# Coalescence for power-law, screened and regularised interactions

## 1. Premises and radial equation

Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$: lengths are in bohr and energies in hartree. Two particles have reduced mass $\mu$, charges $q_1$ and $q_2$, and separation vector $\mathbf r$. Write $q=q_1q_2$. For two electrons $\mu=\tfrac12$ and $q=1$.

- **P1.** The relative motion obeys the nonrelativistic Schrödinger equation $[-\nabla^2/(2\mu)+V(r)]\psi=E\psi$, with a real, local, central potential $V$ and a real energy $E$.
- **P2.** $V$ is continuous for $r>0$, and $\int_0^{r_0}r\,|V(r)|\,dr$ is finite for some $r_0>0$.
- **P3.** The integral of $|\nabla\psi|^2$ over a small ball around $r=0$ is finite.

Sections 2 to 7 treat this two-body problem. Section 8 carries the result for a smooth interaction over to the two electrons of H$_2$.

Take one partial wave, $\psi=R(r)Y_{lm}(\hat{\mathbf r})$, and set $W=V-E$. By P1,

$$R''+\frac2r R'-\frac{l(l+1)}{r^2}R=2\mu WR. \tag{1}$$

Put $R=r^lf$. Then

$$R'=lr^{l-1}f+r^lf',\qquad R''=l(l-1)r^{l-2}f+2lr^{l-1}f'+r^lf''.$$

The terms in $r^{l-2}f$ carry the factor $l(l-1)+2l-l(l+1)=0$. What remains is

$$f''+\frac{2(l+1)}{r}f'=2\mu Wf. \tag{2}$$

The normalisation is $f(0)=1$. "Slope" means $f'(0)$, and a cusp is a finite, nonzero slope.

## 2. The regular solution

**Integral equation.** Multiplied by $r^{2l+2}$, equation (2) reads $(r^{2l+2}f')'=2\mu r^{2l+2}Wf$. Seek a bounded solution with $r^{2l+2}f'\to0$ at the origin. One integration gives

$$f'(r)=\frac{2\mu}{r^{2l+2}}\int_0^r t^{2l+2}\,W(t)f(t)\,dt. \tag{3}$$

Integrate again and exchange the order of integration, which P2 permits. The inner integral is

$$\int_t^r\frac{d\rho}{\rho^{2l+2}}=\frac{t^{-2l-1}-r^{-2l-1}}{2l+1}.$$

Hence

$$f=1+J[Wf],\qquad J[p](r)=\frac{2\mu}{2l+1}\int_0^r t\left[1-\left(\frac tr\right)^{2l+1}\right]p(t)\,dt. \tag{4}$$

**Convergence.** Iterate (4): $f_0=1$ and $f_n=J[Wf_{n-1}]$. Define

$$Q(r)=\frac{2\mu}{2l+1}\int_0^r t\,|W(t)|\,dt,$$

which is finite by P2 and tends to zero with $r$. The bracket in (4) lies between 0 and 1. If $|f_{n-1}|\le Q^{n-1}/(n-1)!$, then

$$|f_n(r)|\le\int_0^r Q'(t)\,\frac{Q(t)^{n-1}}{(n-1)!}\,dt=\frac{Q(r)^n}{n!}.$$

The bound holds for $n=0$, so it holds for every $n$. The series $f=\sum_n f_n$ therefore converges uniformly on $[0,r_0]$ and solves (4). Differentiation returns (3) and (2). Summing the bounds for $n\ge2$ gives

$$\bigl|f-1-J[W]\bigr|\le e^{Q}-1-Q=O(Q^2). \tag{5}$$

**The second solution is excluded.** Choose $r_1$ so small that $f>0$ on $[0,r_1]$. Reduction of order gives

$$\tilde f(r)=f(r)\int_r^{r_1}\frac{dt}{t^{2l+2}f(t)^2}\sim\frac{r^{-2l-1}}{2l+1}\qquad(r\to0).$$

From (3), $|rf'|\le2\mu\int_0^r t\,|Wf|\,dt\to0$. Thus $r^lf$ satisfies P3. The derivative of $r^l\tilde f$ grows as $r^{-l-2}$, and its contribution $\int r^{-2l-2}\,dr$ to the integral in P3 diverges. Every admissible partial wave is therefore a multiple of $r^lf$.

**Action on a power.** For $s>0$,

$$J[r^{s-2}]=\frac{2\mu\,r^s}{2l+1}\left(\frac1s-\frac1{s+2l+1}\right)=\frac{2\mu\,r^s}{s(s+2l+1)}. \tag{6}$$

A term $r^{s-2}$ in $Wf$ thus produces a term $r^s$ in $f$. Since the kernel of $J$ is nonnegative, order estimates carry over in the same way: $J[O(r^{s-2})]=O(r^s)$.

## 3. Power-law interaction

Let $V=Cr^{-a}+U(r)$, with $C\ne0$ and $U$ bounded and continuous. P2 requires $\int_0 r^{1-a}\,dr$ to converge, that is $a<2$. Take first $0<a<2$, so that $V$ is singular.

Equation (6) with $s=2-a$ gives the contribution of $Cr^{-a}$ to $J[W]$. The bounded part $U-E$ contributes $O(r^2)$. Also $Q=O(r^{2-a})$, so the remainder in (5) is $O(r^{4-2a})$. Together,

$$\boxed{R=r^l\left[1+\frac{2\mu C\,r^{2-a}}{(2-a)(2l+3-a)}+O(r^2)+O(r^{4-2a})\right]} \tag{7}$$

Both remainders vanish faster than $r^{2-a}$. The leading correction is independent of $E$ and $U$. It has the sign of $C$: repulsion makes $f$ rise from the origin, attraction makes it fall.

Insert $Wf=Cr^{-a}[1+o(1)]$ in (3):

$$f'(r)=\frac{2\mu C}{2l+3-a}\,r^{1-a}\,[1+o(1)].$$

Three cases follow.

- For $0<a<1$ the slope is zero. By (2), $f''\sim2\mu C(1-a)\,r^{-a}/(2l+3-a)$, which diverges.
- For $a=1$ there is a cusp, with slope $\mu C/(l+1)$.
- For $1<a<2$ the function $f$ is continuous, but $f'$ diverges at the origin.

**Higher terms.** Set $U=0$ and allow any $a<2$. By (6), each iterate $f_n$ is a finite sum of powers, and

$$f=\sum_{n,p\ge0}c_{np}\,r^{s},\qquad s=n(2-a)+2p.$$

Here $n$ counts the factors of $C$ and $p$ the factors of $E$. With $c_{00}=1$, and coefficients with a negative index set to zero,

$$s(s+2l+1)\,c_{np}=2\mu\,(C\,c_{n-1,p}-E\,c_{n,p-1}). \tag{8}$$

For $(n,p)\ne(0,0)$ the exponent $s$ is positive, so no denominator vanishes and no logarithm arises. The coefficient $c_{10}$ is the one displayed in (7). The next ones are

$$c_{01}=-\frac{\mu E}{2l+3},\qquad c_{20}=\frac{(2\mu C)^2}{(2-a)(2l+3-a)(4-2a)(2l+5-2a)}.$$

For $a>1$ the term $c_{20}r^{4-2a}$ precedes the energy term $c_{01}r^2$. For $a=0$ the term $c_{10}r^{2-a}$ merges with the energy term, and for $a<0$ it follows it.

At $a=2$ the exponent of $R$ itself changes. For $E=0$, the function $R=r^\lambda$ solves (1) when $\lambda(\lambda+1)=l(l+1)+2\mu C$, which rules out $\lambda=l$.

## 4. Potentials with at most a simple pole

Assume now that $rV(r)$ is analytic at $r=0$:

$$V=\frac{v_{-1}}r+v_0+v_1r+v_2r^2+\dots$$

Then $r=0$ is a regular singular point of (2), with indices $0$ and $-2l-1$. By the Frobenius theorem the larger index gives a convergent series $f=\sum_{n\ge0}c_nr^n$ with $c_0=1$. Compare the coefficients of $r^{n-2}$ in (2), taking $c_{-1}=0$:

$$n(n+2l+1)\,c_n=2\mu\left[\sum_{j=0}^{n-1}v_{n-2-j}\,c_j-E\,c_{n-2}\right]. \tag{9}$$

For $n=1,2,3,4$ this gives

$$c_1=\frac{\mu v_{-1}}{l+1},\qquad c_2=\frac{\mu\,(v_{-1}c_1+v_0-E)}{2l+3}, \tag{10}$$

$$c_3=\frac{\mu\,[v_{-1}c_2+(v_0-E)c_1+v_1]}{3(l+2)}, \tag{11}$$

$$c_4=\frac{\mu\,[v_{-1}c_3+(v_0-E)c_2+v_1c_1+v_2]}{2(2l+5)}. \tag{12}$$

Two properties are read off from (9). The coefficient $v_j$ first enters at order $r^{j+2}$. The constant $v_0$ and the energy enter through their difference.

For the Coulomb potential, $v_{-1}=q$ and the other $v_j$ vanish. Denote its coefficients by $c_n^{\mathrm C}(E)$. The slope $c_1^{\mathrm C}=\mu q/(l+1)$ is the Kato cusp condition. For two electrons it equals $\tfrac12$ at $l=0$ and $\tfrac14$ at $l=1$.

## 5. Yukawa screening

With an inverse screening length $\kappa>0$,

$$V=q\,\frac{e^{-\kappa r}}r=\frac qr-q\kappa+\frac{q\kappa^2}2r-\dots$$

So $v_{-1}=q$, $v_0=-q\kappa$ and $v_1=q\kappa^2/2$. Equation (10) gives

$$\boxed{c_1=\frac{\mu q}{l+1},\qquad c_2=\frac{\mu}{2l+3}\left[\frac{\mu q^2}{l+1}-(E+q\kappa)\right]} \tag{13}$$

The slope is the Coulomb slope for every $\kappa$, because screening leaves the residue of the pole unchanged. At second order in $r$, screening replaces $E$ by $E+q_1q_2\kappa$ in the Coulomb coefficient. This replacement is linear in $\kappa$, and $E$ is the energy of the screened problem.

At third order $v_1$ enters. From (11),

$$c_3=c_3^{\mathrm C}(E+q\kappa)+\frac{\mu q\kappa^2}{6(l+2)}.$$

The Yukawa function $f$ at energy $E$ and the Coulomb function $f$ at energy $E+q\kappa$ therefore agree through $r^2$ and first differ at $r^3$.

## 6. Regularised interactions

**Finite potential.** Let $V$ be continuous at the origin, so that $W=V(0)-E+o(1)$. Equation (6) with $s=2$ gives $J[W]$. Since $Q=O(r^2)$, the remainder in (5) is $O(r^4)$. Hence

$$\boxed{R=r^l\left[1+\frac{\mu\,[V(0)-E]}{2l+3}\,r^2+o(r^2)\right]} \tag{14}$$

There is no linear term. The coefficient of $r^2$ depends on the energy, and its sign is that of $V(0)-E$.

**Odd powers.** Let $V$ also have a power series in $r$. With $v_{-1}=0$ and $c_1=0$, equation (11) reduces to $c_3=\mu v_1/[3(l+2)]$. For example, $V=q(1-e^{-\kappa r})/r$ has $V(0)=q\kappa$ and $v_1=-q\kappa^2/2$. It gives no cusp, but it gives the cubic coefficient $c_3=-\mu q\kappa^2/[6(l+2)]$.

Suppose instead that the series of $V$ is even in $r$. For odd $n$, each nonzero $v_{n-2-j}$ in (9) multiplies a $c_j$ with odd $j<n$, and so does $E$. Starting from $c_1=0$, induction makes all odd coefficients vanish. Then $f$ is a convergent series in $r^2$. Since $r^lY_{lm}$ is a polynomial in the Cartesian components of $\mathbf r$, the wave function is analytic at coalescence.

**Error-function interaction.** For a range parameter $\omega>0$,

$$V=q\,\frac{\operatorname{erf}(\omega r)}r=\frac{2q}{\sqrt\pi}\int_0^\omega e^{-\xi^2r^2}\,d\xi=\frac{2q\omega}{\sqrt\pi}\left(1-\frac{\omega^2r^2}3+\dots\right).$$

This series is even, with

$$V(0)=\frac{2q\omega}{\sqrt\pi},\qquad v_2=-\frac{2q\omega^3}{3\sqrt\pi}.$$

Equations (10) and (12) become

$$c_2=\frac{\mu}{2l+3}\left(\frac{2q\omega}{\sqrt\pi}-E\right),\qquad c_4=\frac{\mu\,\{[V(0)-E]\,c_2+v_2\}}{2(2l+5)}. \tag{15}$$

The complement $q\operatorname{erfc}(\omega r)/r=q/r-V$ has $v_{-1}=q$, $v_0=-2q\omega/\sqrt\pi$ and $v_1=0$. It keeps the Coulomb slope. Through $r^3$, its coefficients are the Coulomb ones at energy $E+2q\omega/\sqrt\pi$.

## 7. Recovery of the cusp at large $\omega$

Take $l=0$ and $V=q\operatorname{erf}(\omega r)/r+U(r)$. Assume $|U-E|\le M$ near the origin, with $M$ independent of $\omega$. Put $x=\omega r$ and let $\omega\to\infty$ at fixed $x$.

Since $0\le\operatorname{erf}x\le1$, one has $Q\le2\mu|q|r+\mu Mr^2=O(\omega^{-1})$. The remainder in (5) is then $O(\omega^{-2})$, and so is $J[U-E]$. The substitution $y=\omega t$ in (4) gives

$$f=1+\frac{2\mu q}{\omega}\,g(x)+O(\omega^{-2}),\qquad g(x)=\frac1x\int_0^x(x-y)\operatorname{erf}y\,dy.$$

Integration by parts yields

$$\int_0^x\operatorname{erf}y\,dy=x\operatorname{erf}x+\frac{e^{-x^2}-1}{\sqrt\pi},$$

$$\int_0^x y\operatorname{erf}y\,dy=\left(\frac{x^2}2-\frac14\right)\operatorname{erf}x+\frac{x\,e^{-x^2}}{2\sqrt\pi}.$$

Therefore

$$g(x)=\left(\frac x2+\frac1{4x}\right)\operatorname{erf}x+\frac{e^{-x^2}}{2\sqrt\pi}-\frac1{\sqrt\pi}. \tag{16}$$

Inserting $f=1+O(\omega^{-1})$ in (3) gives $f'=2\mu q\,g'(x)+O(\omega^{-1})$, where

$$g'(x)=\left(\frac12-\frac1{4x^2}\right)\operatorname{erf}x+\frac{e^{-x^2}}{2\sqrt\pi\,x}.$$

For $x\to0$, $g\sim x^2/(3\sqrt\pi)$, which reproduces the term $\mu V(0)r^2/3$ of (14). For $x\to\infty$, $g'\to\tfrac12$. Thus

$$f'(0)=0\ \text{ for every }\omega,\qquad\lim_{x\to\infty}\ \lim_{\omega\to\infty}f'(x/\omega)=\mu q.$$

The Coulomb slope builds up over a distance of order $1/\omega$. Inside that distance the cusp is replaced by a parabola.

Equation (16) describes this crossover for $l=0$ at first order in $1/\omega$, and the figure shows $g(x)$ with its two limiting forms and the Coulomb term $x/2$ on the same scale. Near the origin $g$ follows the parabola $x^2/(3\sqrt\pi)$; beyond $x\approx1$ it approaches the line $x/2-1/\sqrt\pi$. This line has the Coulomb slope, but lies below the Coulomb term by $1/\sqrt\pi$ when both functions are normalised to $f(0)=1$.

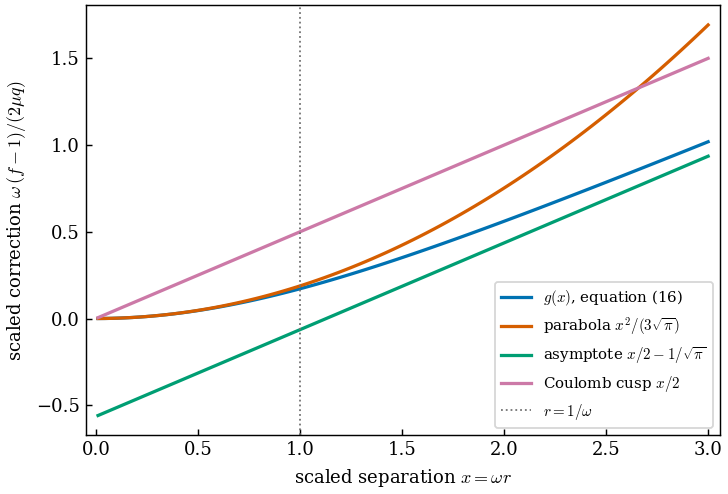

## 8. Two electrons in H$_2$

Clamp the nuclei at $\mathbf A$ and $\mathbf B$. Each electron has the potential energy

$$\Phi(\mathbf x)=-\frac1{|\mathbf x-\mathbf A|}-\frac1{|\mathbf x-\mathbf B|}.$$

Let the electrons interact through $V=\operatorname{erf}(\omega r)/r$, so that $V(0)=2\omega/\sqrt\pi$. Introduce $\mathbf X=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$. The chain rule gives $\nabla_{1,2}=\tfrac12\nabla_X\pm\nabla_r$. The spatial wave function, with electronic energy $E_{\mathrm{el}}$, then obeys

$$\left[-\tfrac14\nabla_X^2-\nabla_r^2+\Phi(\mathbf X+\tfrac12\mathbf r)+\Phi(\mathbf X-\tfrac12\mathbf r)+V(r)\right]\Psi=E_{\mathrm{el}}\Psi. \tag{17}$$

Take $\mathbf X$ away from both nuclei. Near $\mathbf r=0$, equation (17) is linear and elliptic with analytic coefficients. By the analyticity theorem for such equations, $\Psi$ has a convergent Taylor series there.

A homogeneous polynomial of degree $n$ in $\mathbf r$ is $r^n$ times a sum of spherical harmonics of orders $n,n-2,\dots$ The projection of $\Psi$ on $Y_{lm}$ therefore has the form

$$\Psi_{lm}=r^l\left[F_0(\mathbf X)+F_2(\mathbf X)\,r^2+O(r^4)\right].$$

Exchange of the electrons sends $\mathbf r$ to $-\mathbf r$. A singlet has an even spatial function; take $l=0$ for it. A triplet has an odd spatial function; take $l=1$. In both cases $\Psi=O(r^l)$.

The terms linear in $\mathbf r$ cancel between the two nuclear potentials, so the potential in (17) is $2\Phi(\mathbf X)+V(0)+O(r^2)$. Its $O(r^2)$ part, which couples different partial waves, acts at order $r^{l+2}$ and beyond. Use

$$\nabla_r^2\,(r^lY_{lm})=0,\qquad\nabla_r^2\,(r^{l+2}Y_{lm})=2(2l+3)\,r^lY_{lm}.$$

The terms of order $r^l$ in the projection of (17) give

$$2(2l+3)F_2=\left[-\tfrac14\nabla_X^2+2\Phi(\mathbf X)+V(0)-E_{\mathrm{el}}\right]F_0.$$

Wherever $F_0\ne0$,

$$\frac{F_2}{F_0}=\frac{2\omega/\sqrt\pi-\varepsilon(\mathbf X)}{2(2l+3)},\qquad\varepsilon(\mathbf X)=E_{\mathrm{el}}-2\Phi(\mathbf X)+\frac{\nabla_X^2F_0}{4F_0}. \tag{18}$$

This is the coefficient of (14) with $\mu=\tfrac12$ and with $E$ replaced by the local energy $\varepsilon(\mathbf X)$ of the relative motion. The denominator is 6 for the singlet and 10 for the triplet. The derivation holds for any $\Phi$ that is analytic near $\mathbf X$.

## 9. Numerical illustration: a harmonic model of H$_2$

**Model.** Replace the attraction to each nucleus by a spring,

$$\Phi(\mathbf x)=\frac k4\left(|\mathbf x-\mathbf A|^2+|\mathbf x-\mathbf B|^2\right),$$

with an assumed force constant $k$ = 0.25 hartree/bohr². The numbers below belong to this model.

Put the origin at the bond midpoint and let $d=|\mathbf A-\mathbf B|$. Then $\Phi=k|\mathbf x|^2/2+kd^2/8$, and the two nuclear terms in (17) add up to $kX^2+kr^2/4+kd^2/4$. The equation separates. The singlet ground state is $\Psi=e^{-\sqrt k\,X^2}\phi(r)$, and (18) gives the constant

$$\varepsilon=E_{\mathrm{el}}-\frac{kd^2}4-\frac32\sqrt k.$$

This constant is the lowest eigenvalue of

$$\left[-\nabla_r^2+\frac{kr^2}4+\frac{\operatorname{erf}(\omega r)}r\right]\phi=\varepsilon\phi, \tag{19}$$

which does not contain $d$. The spring adds $k/4$ to $v_2$. With $l=0$ and $\mu=\tfrac12$, equation (15) predicts $\phi/\phi(0)=1+c_2r^2+c_4r^4+\dots$, where

$$c_2=\frac16\left(\frac{2\omega}{\sqrt\pi}-\varepsilon\right),\qquad c_4=\frac1{20}\left(6c_2^2+\frac k4-\frac{2\omega^3}{3\sqrt\pi}\right). \tag{20}$$

**Coulomb reference.** For $k=\tfrac14$ and the interaction $1/r$, substitution shows that $\phi=(1+r/2)\,e^{-r^2/8}$ is a solution with $\varepsilon=\tfrac54$. It has no node, so it is the ground state. Its expansion $1+r/2-r^2/8+\dots$ agrees with (10). Since $\operatorname{erf}(\omega r)<1$, the variational principle gives $\varepsilon<\tfrac54$ in (19) for every finite $\omega$.

**Solution on a grid.** The function $u=r\phi$ extends to an odd function of $r$. Expand it as

$$u(r)=\sum_{j=1}^N u_j\left[\sigma\!\left(\frac rh-j\right)-\sigma\!\left(\frac rh+j\right)\right],\qquad\sigma(z)=\frac{\sin\pi z}{\pi z}.$$

At the origin $\sigma''(0)=-\pi^2/3$. At a nonzero integer $n$,

$$\sigma'(n)=\frac{(-1)^n}n,\qquad\sigma''(n)=-\frac{2(-1)^n}{n^2},\qquad\sigma'''(n)=(-1)^n\left(\frac6{n^3}-\frac{\pi^2}n\right).$$

Imposing (19) at the points $r_i=ih$ gives the eigenvalue problem of the symmetric matrix

$$H_{ij}=\frac{\sigma''(i+j)-\sigma''(i-j)}{h^2}+\delta_{ij}\left[\frac{kr_i^2}4+\frac{\operatorname{erf}(\omega r_i)}{r_i}\right].$$

Its lowest eigenvector yields the quadratic coefficient by differentiation, without use of (20):

$$c_2^{\mathrm{grid}}=\frac{u'''(0)}{6u'(0)}=\frac{\sum_j u_j\,\sigma'''(j)}{6h^2\sum_j u_j\,\sigma'(j)}. \tag{21}$$

Take $N$ = 50 points with spacing $h$ = 0.25 bohr, reaching to 12.5 bohr. All entries in the table are in atomic units.

| $\omega$ | $V(0)$ | $\varepsilon$ | $c_2$ from (20) | $c_2^{\mathrm{grid}}$ from (21) | $c_4$ from (20) |
|---|---|---|---|---|---|
| 0.5 | 0.5642 | 1.1415 | -0.0962 | -0.0962 | 0.0036 |
| 1.0 | 1.1284 | 1.2227 | -0.0157 | -0.0157 | -0.0156 |
| 1.5 | 1.6926 | 1.2392 | 0.0756 | 0.0756 | -0.0586 |

The two values of $c_2$ agree to one part in a thousand or better. The coefficient is negative in the first two rows and positive in the third.

**Change of sign.** The ground state of (19) is nondegenerate, so the Hellmann–Feynman theorem applies:

$$\frac{d\varepsilon}{d\omega}=\frac2{\sqrt\pi}\left\langle e^{-\omega^2r^2}\right\rangle,\qquad\frac{dc_2}{d\omega}=\frac1{3\sqrt\pi}\left(1-\left\langle e^{-\omega^2r^2}\right\rangle\right).$$

The average in the normalised state lies strictly between 0 and 1, so both $\varepsilon$ and $c_2$ increase with $\omega$. Hence $c_2$ has a single zero $\omega_*$, located between the second and third rows and satisfying $\omega_*=\tfrac12\sqrt\pi\,\varepsilon(\omega_*)$. There $\varepsilon$ exceeds its value in the second row and is below $\tfrac54$. This places $\omega_*$ between 1.084 and 1.108 bohr⁻¹.

For $\omega<\omega_*$ the model's $\phi/\phi(0)$ has a smooth local maximum at coalescence, although the interaction is repulsive. For $\omega>\omega_*$ it has a smooth local minimum. In both ranges the slope at $r=0$ is zero, against $\tfrac12$ for the Coulomb interaction.